Eigenvector purity and the LS-to-jj crossover point

1. Premises and definitions

(a) Two electrons outside closed shells occupy one configuration, sp or p² (equivalent p electrons). The radial orbitals are the same for all levels, and no other configuration is admitted.

(b) The Hamiltonian is H = H_C + H_so. Here H_C is the Coulomb repulsion of the two electrons and H_so = ζ(l₁·s₁ + l₂·s₂), with angular momenta in units of ħ and ζ > 0 the spin–orbit parameter of the p shell. Energies common to all levels, including the Slater integral F⁰, are dropped.

(c) The Coulomb parameters have the Condon–Shortley normalisation, G₁ = G¹/3 for sp and F₂ = F²/25 for p². The superscripts on the Slater integrals G¹ and F² are multipole ranks, and both integrals are positive.

(d) H is rotationally invariant, so it separates into blocks of given J and M that do not depend on M. In each block the LS basis consists of the eigenvectors of H_C, and the jj basis of the eigenvectors of H_so, written (j₁, j₂).

(e) The weight of a basis state in a normalised eigenvector is the squared modulus of their overlap. The largest weight is the purity P of the eigenvector in that basis, and the state that carries it is the leading component. The crossover is the value of ζ at which the LS purity P_LS equals the jj purity P_jj.

2. The energy matrices

Coulomb energies. In sp the exchange term of the multipole expansion has rank 1 and angular factor 1/3. It enters with a plus sign for the spatially symmetric singlet and a minus sign for the triplet:

E(¹P) = G₁, E(³P) = −G₁.

In p² the Pauli principle requires L + S to be even, which leaves ¹S, ³P and ¹D. The theorem on scalar products of tensor operators gives the rank-2 term as

E(L) = (−1)^L (6/5) {1 1 L; 1 1 2} F²,

where 6/5 is the squared reduced matrix element of the rank-2 Racah spherical tensor between p orbitals. The 6j symbol equals 1/3, 1/6 and 1/30 for L = 0, 1 and 2, so

E(¹S) = 10F₂, E(³P) = −5F₂, E(¹D) = F₂.

The states ³P₀ and ³P₂ of sp and ³P₁ of p² are each alone in their block and have purity 1 in both bases. Three 2×2 blocks remain. Each contains a triplet, called |1⟩, and a singlet, called |2⟩: ³P₁ and ¹P₁ in sp, ³P₀ and ¹S₀ in p², and ³P₂ and ¹D₂ in p².

Diagonal spin–orbit elements. Write

H_so = (ζ/2) L·S + (ζ/2)(l₁ − l₂)·(s₁ − s₂).

The operator s₁ − s₂ is odd under exchange of the spins, so it has no elements between two triplets or between two singlets. The diagonal elements are therefore (ζ/4)[J(J+1) − L(L+1) − S(S+1)]. They are zero for a singlet, and −ζ, −ζ/2 and ζ/2 for ³P₀, ³P₁ and ³P₂.

Off-diagonal elements. For one electron, l·s = ½[j(j+1) − l(l+1) − 3/4]. This is 0 for an s electron, −1 for a p electron with j = 1/2 and ½ for one with j = 3/2. Adding the two electrons gives the eigenvalues of H_so:

sp, J = 1: −ζ for (1/2, 1/2) and ζ/2 for (1/2, 3/2)
p², J = 0: −2ζ for (1/2, 1/2) and ζ for (3/2, 3/2)
p², J = 2: −ζ/2 for (1/2, 3/2) and ζ for (3/2, 3/2).

Choose the relative phase of |1⟩ and |2⟩ so that H₁₂ = H₂₁ = −V with V > 0. The singlet diagonal element of H_so vanishes, so its determinant in the LS basis is −V². The determinant also equals the product of the eigenvalues, which gives V² = ζ²/2, 2ζ² and ζ²/2 in turn. The blocks are

sp, J = 1: H₁₁ = −G₁ − ζ/2, H₂₂ = G₁, V = ζ/√2
p², J = 0: H₁₁ = −5F₂ − ζ, H₂₂ = 10F₂, V = √2 ζ
p², J = 2: H₁₁ = −5F₂ + ζ/2, H₂₂ = F₂, V = ζ/√2.

3. Purity in a 2×2 block

Define Ē = (H₁₁ + H₂₂)/2, Δ = H₂₂ − H₁₁ and R = √(Δ² + 4V²). Define the mixing angle θ by

cos 2θ = Δ/R, sin 2θ = 2|H₁₂|/R, 0 < θ < π/2. (1)

Then H − Ē is −R/2 times the matrix with rows (cos 2θ, sin 2θ) and (sin 2θ, −cos 2θ). By the addition theorems this matrix leaves (cos θ, sin θ) unchanged and reverses (−sin θ, cos θ). Hence

|−⟩ = cos θ |1⟩ + sin θ |2⟩, E₋ = Ē − R/2,
|+⟩ = −sin θ |1⟩ + cos θ |2⟩, E₊ = Ē + R/2. (2)

Both eigenvectors have the weights cos²θ = ½(1 + cos 2θ) and sin²θ = ½(1 − cos 2θ), in opposite order. They share the purity

P_LS = ½[1 + |Δ|/√(Δ² + 4V²)] ≥ ½. (3)

Equality holds when Δ = 0. For Δ ≠ 0 the two levels have different leading components, so these label the levels uniquely.

4. Purity in the jj basis

Let D be the splitting of the block under H_C alone and W its splitting under H_so alone. Apply (1) to H_so alone, call the resulting angle θ∞, and put c = cos 2θ∞. The spin–orbit part of Δ is then cW, and Section 2 gives

sp, J = 1: D = 2G₁, W = 3ζ/2, c = 1/3
p², J = 0: D = 15F₂, W = 3ζ, c = 1/3
p², J = 2: D = 6F₂, W = 3ζ/2, c = −1/3.

Since H_C is diagonal in the LS basis, the full block has

Δ = D + cW, V = ½W sin 2θ∞, R² = D² + W² + 2cDW. (4)

Differentiating tan 2θ = W sin 2θ∞/(D + cW) at fixed D gives

dθ/dW = D sin 2θ∞/(2R²) > 0.

Thus θ rises monotonically from 0 in the LS limit W/D → 0 to θ∞ in the jj limit W/D → ∞.

The jj states are the vectors (2) with θ∞ in place of θ. The overlap of |−⟩ with the lower jj state is cos θ cos θ∞ + sin θ sin θ∞ = cos(θ∞ − θ). The jj weights of either level are therefore cos²(θ∞ − θ) and sin²(θ∞ − θ). From (1) and (4),

cos 2(θ∞ − θ) = [c(D + cW) + (1 − c²)W]/R = (W + cD)/R.

The two purities are

P_LS = ½[1 + |D + cW|/R], P_jj = ½[1 + |W + cD|/R]. (5)

5. The crossover

The purities (5) are compared through the identity

(D + cW)² − (W + cD)² = (1 − c²)(D² − W²).

Because c² < 1, we have P_LS > P_jj for W < D and P_LS < P_jj for W > D. Each block has a single crossover, at

W = D. (6)

There R/D = √(2 + 2c) = 2 cos θ∞ and Δ/D = 1 + c = 2 cos²θ∞, so cos 2θ = cos θ∞. Both 2θ and θ∞ lie between 0 and π, where the cosine is one-to-one. Therefore

θ = θ∞/2 and P_LS = P_jj = ½(1 + cos θ∞). (7)

The purities are equal when the mixing angle is half its jj limit. Inserting D and W in (6), and cos θ∞ = √[(1 + c)/2] in (7), gives

sp, J = 1: 3ζ/2 = 2G₁, so ζ = 4G₁/3, with P = ½[1 + √(2/3)] = 0.908
p², J = 0: 3ζ = 15F₂, so ζ = 5F₂, with P = ½[1 + √(2/3)] = 0.908
p², J = 2: 3ζ/2 = 6F₂, so ζ = 4F₂, with P = ½[1 + √(1/3)] = 0.789.

The crossover is thus a property of a block. For 4F₂ < ζ < 5F₂ the J = 2 levels of p² are purer in the jj basis, while the J = 0 levels are purer in the LS basis.

A leading component changes where D + cW or W + cD changes sign. Neither does so for c = 1/3. In the J = 2 block of p², D + cW = 6F₂ − ζ/2 and W + cD = 3ζ/2 − 2F₂. The leading LS component of the lower level is therefore ³P₂ for ζ < 12F₂ and ¹D₂ above that value. Its leading jj component is (3/2, 3/2) for ζ < 4F₂/3 and (1/2, 3/2) above that value.

Which basis gives the purer levels of p² at a given ζ/F₂, and by how much? The plot shows the difference P_LS − P_jj from (5), which depends on this ratio alone and passes through zero once in each block, at ζ = 4F₂ for J = 2 and at ζ = 5F₂ for J = 0. The J = 0 curve falls smoothly, while the J = 2 curve has corners at ζ = 4F₂/3 and ζ = 12F₂, where the leading jj and LS components, respectively, change.

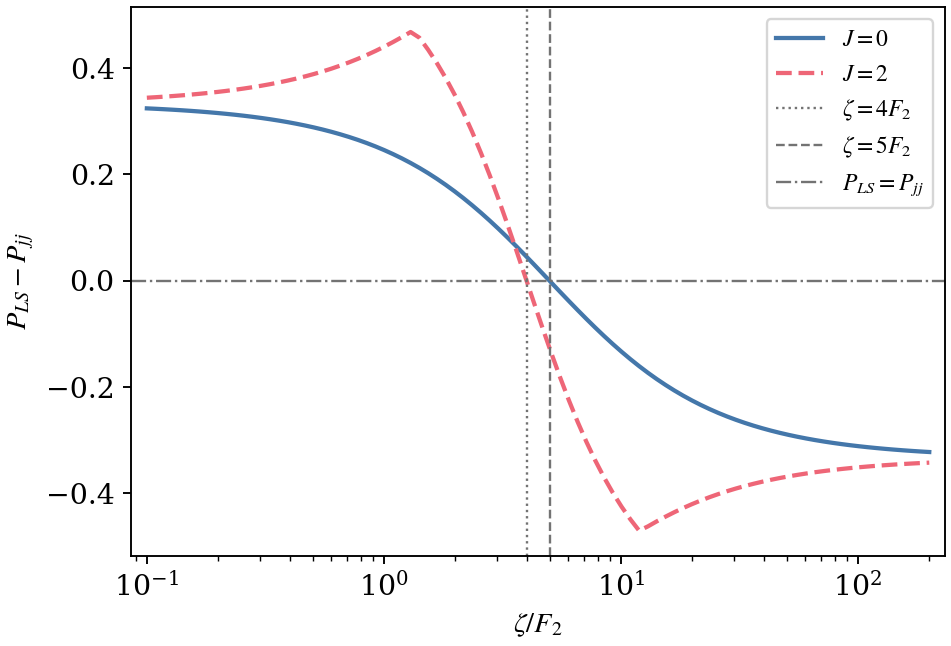

6. Blocks of N levels

Let the block be any Hermitian N×N matrix, and let U(n, k) be component n of its orthonormal eigenvector k. The matrix U is unitary, so the weights |U(n, k)|² sum to 1 in each column and in each row. The largest of N weights with sum 1 is at least their mean:

P ≥ 1/N. (8)

No larger bound follows from these premises. The vectors with U(n, k) = exp(2πi nk/N)/√N are orthonormal by the geometric sum. They are the eigenvectors of the Hermitian matrix Σₖ Eₖ|k⟩⟨k| with distinct real Eₖ, and each has purity 1/N.

Two levels of purity greater than ½ cannot share a leading component, since the weights in that row would sum to more than 1. Without this condition they can. Take, in any energy unit, the 3×3 matrix with rows (0, 1, 1), (1, 0, 0) and (1, 0, 0). Multiplication confirms the eigenpairs

√2: (1/√2, 1/2, 1/2)
−√2: (1/√2, −1/2, −1/2)
0: (0, 1/√2, −1/√2).

The first two eigenvectors both have the weights ½, ¼, ¼ and the same leading component. Adding uncoupled states extends the example to any N > 3. For N ≥ 3, leading components need not give unique labels.

7. Numerical illustration: Sb⁺ 5p²

Model the configuration by premises (a) to (c) with the assumed parameters F₂ = 1200 cm⁻¹ and ζ = 3500 cm⁻¹, energies being expressed as wavenumbers. All the following values belong to this model.

For J = 0, equations (1), (4) and (5) give

D = 18000 cm⁻¹, W = 10500 cm⁻¹
Δ = 21500 cm⁻¹, V = 4950 cm⁻¹, R = 23670 cm⁻¹
θ = 12.4°, θ∞/2 = 17.6°
P_LS = 0.954, P_jj = 0.849.

For J = 2 they give

D = 7200 cm⁻¹, W = 5250 cm⁻¹
Δ = 5450 cm⁻¹, V = 2475 cm⁻¹, R = 7362 cm⁻¹
θ = 21.1°, θ∞/2 = 27.4°
P_LS = 0.870, P_jj = 0.694.

The energies follow from (2) and from E(³P₁) = −5F₂ − ζ/2. Measured from the lowest level, and listed with their leading components in both bases, they are

0 cm⁻¹: ³P₀, (1/2, 1/2)
2835 cm⁻¹: ³P₁, (1/2, 3/2)
5379 cm⁻¹: ³P₂, (1/2, 3/2)
12741 cm⁻¹: ¹D₂, (3/2, 3/2)
23670 cm⁻¹: ¹S₀, (3/2, 3/2).

At this F₂ the crossovers lie at ζ = 4800 cm⁻¹ for J = 2 and ζ = 6000 cm⁻¹ for J = 0. The model has ζ/F₂ = 2.92, below both 4 and 5. In both blocks θ < θ∞/2, and the levels are purer in the LS basis than in the jj basis.